Appendix: Bloch spinors, the central equation, and the response of a spin splitting at K

A. Hamiltonian and conventions

An electron of mass m moves in the real potential energy V(r) of a layer with in-plane lattice vectors R, so V(r+R) = V(r). Its wave function ψ has two components, and σ denotes the Pauli matrices. With the spin–orbit term,

H = p²/2m + V + (ħ/4m²c²) σ·(∇V × p).

The translation T_R ψ(r) = ψ(r+R) acts alike on both components and leaves σ untouched. It commutes with p, V and ∇V, hence with H. The translations also commute with each other, so common eigenstates of H and all T_R can be chosen. With periodic boundary conditions over N cells, the eigenvalues of T_R are phases exp(ik·R). Therefore

ψ(r) = exp(ik·r) u(r), u(r+R) = u(r),

where u has two components and k lies in the plane. Since exp(−ik·r) p exp(ik·r) = p + ħk, u is an eigenstate of

H(k) = (p+ħk)²/2m + V + (ħ/4m²c²) σ·[∇V × (p+ħk)].

The Brillouin zone contains N allowed k. A spinor band has one state at each of them, so it holds N electrons, or one per cell.

B. Central equation

The layer model adds an even confining potential W(z) to a potential V(x,y) and keeps a single real, even state χ(z), whose energy is set to zero. The averages of p_z and of dW/dz in χ vanish, so the z component of ∇V × p is what remains of the spin–orbit term. The spin projection s = ±1, the eigenvalue of σ_z, is then conserved.

Write V = Σ_G V_G exp(iG·r) and ψ = Σ_K c_K exp(iK·r), with K = k+G. In ∇V × p, the gradient gives i(K−K′)V_(K−K′) and the momentum gives ħK′. Because K′×K′ = 0, the spin–orbit element between K (left) and K′ (right) is i(ħ²/4m²c²) V_(K−K′) σ·(K×K′). The central equation reads

(ħ²K²/2m − E) c_K + Σ_K′ V_(K−K′) [1 + iΛ s (K×K′)_z] c_K′ = 0, Λ = ħ²/4m²c².

C. Three waves at the zone corner

The model takes the lattice constant a = 3.282 Å compiled for bulk 2H-WSe2 at 300 K (arXiv:1605.07067). With one lattice vector along x, three equivalent corners are

K₁ = κ(1, 0), K₂ = κ(−1/2, √3/2), K₃ = κ(−1/2, −√3/2), κ = 4π/3a.

The basis is restricted to these three waves. Their differences G₁ = K₁−K₂, G₂ = K₂−K₃ and G₃ = K₃−K₁ are reciprocal lattice vectors. The model potential is

V = −2U Σ_j cos(G_j·r + δ), so V_(G_j) = −U exp(iδ),

with assumed U = 2 eV and assumed δ = 0.5 rad. For nonzero δ of magnitude below π/3 it lacks inversion symmetry. The lowest two levels at K, one for each s, represent the valence pair. The splitting is defined as Δ = E(s=+1) − E(s=−1) within this pair. All energies below belong to this model, not to WSe2 itself.

D. The question

How do the following changes, each made alone, affect the valence pair?

1. The lattice is stretched equally in both in-plane directions by 1 %, with U and δ fixed.
2. The corner K is replaced by −K.
3. U is raised from 2 eV to 2.5 eV.
4. Inversion symmetry is restored by setting δ = 0.
5. A gate removes 10¹³ electrons per cm² from an initially filled valence pair of bands.

E. Answer by reasoning

The three cross products K₁×K₂, K₂×K₃ and K₃×K₁ are equal. For each s, every row of the 3×3 matrix is therefore the preceding row shifted by one place. Such a matrix has eigenvectors (1, w, w²) with w³ = 1, whatever the values of its entries. Potential and spin–orbit parts share these eigenvectors, so Δ is linear in the spin–orbit element.

1. Stretching shortens each K in proportion to 1/a. The cross product falls as 1/a², and so does |Δ|. To first order the relative loss is twice the strain.

2. Time reversal, iσ_y times complex conjugation, commutes with H because V is real. It reverses both k and s. The upper spin at K is thus the lower spin at −K: Δ changes sign and keeps its size.

3. The spin–orbit element contains the same V_G as the potential element. Δ therefore grows in proportion to U.

4. At δ = 0, V(−r) = V(r). Inversion reverses k but not s. Together with time reversal it gives E(k,s) = E(k,−s), so Δ vanishes although the spin–orbit term remains in H.

5. Each spinor band holds one electron per cell. The emptied fraction of one band's capacity is the removed density times the cell area, and spin–orbit coupling does not alter this count.

F. Answer by calculation

Each cross product above has the z component (√3/2)κ². Define

η = (√3/2)Λκ² = 5.26 × 10⁻⁶.

The cyclic off-diagonal element is −U exp(iδ)(1+isη). With w = exp(2πin/3) and n = 0, 1, 2, the energies are

E_n,s = ħ²κ²/2m − 2U[cos(δ+2πn/3) − sη sin(δ+2πn/3)].

For |δ| + arctan η < π/3, a condition the chosen parameters satisfy, n = 0 is lowest for both spins. Hence

Δ = 4Uη sin δ = 0.0202 meV.

The positive sign places s = +1 at the top of the valence pair at K.

1. The stretched lattice has Δ = 0.0198 meV. The relative change is (1+ε)⁻² − 1 = −1.97 %, where ε is the strain.

2. At −K the waves are −K₁, −K₂ and −K₃. Their cross products are unchanged, while each V_G is replaced by its complex conjugate, which means δ → −δ. The result is Δ = −0.0202 meV, a change of −2 times the original splitting.

3. At the larger U, Δ = 0.0252 meV, a relative change of 25.0 %.

4. With sin δ = 0, Δ = 0. The change is −0.0202 meV.

5. The cell area is A = (√3/2)a² = 9.33 Å². One spinor band therefore holds 1/A = 1.07 × 10¹⁵ electrons per cm². The gate empties 0.933 % of one such capacity, and the occupation of the pair falls from 2 to 1.9907 electrons per cell.

The formula also bounds the response to any change of δ within the stated condition: |Δ| ≤ 4Uη = 0.0421 meV. 

How does the splitting depend on the phase δ and the strength U of the potential? The plot shows Δ against δ for U = 2 eV and 2.5 eV at the fixed lattice constant a = 3.282 Å, with vertical lines at the assumed δ = 0.5 rad and at its negative, which gives the splitting at −K. Both curves pass through zero at δ = 0 and change sign there, while the larger U gives the larger |Δ| at every other δ.

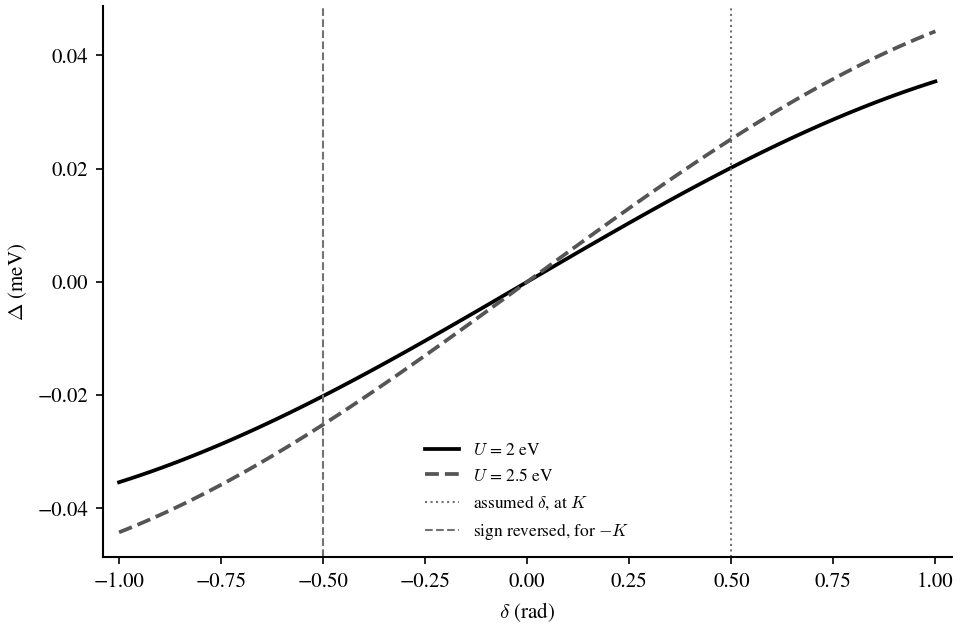

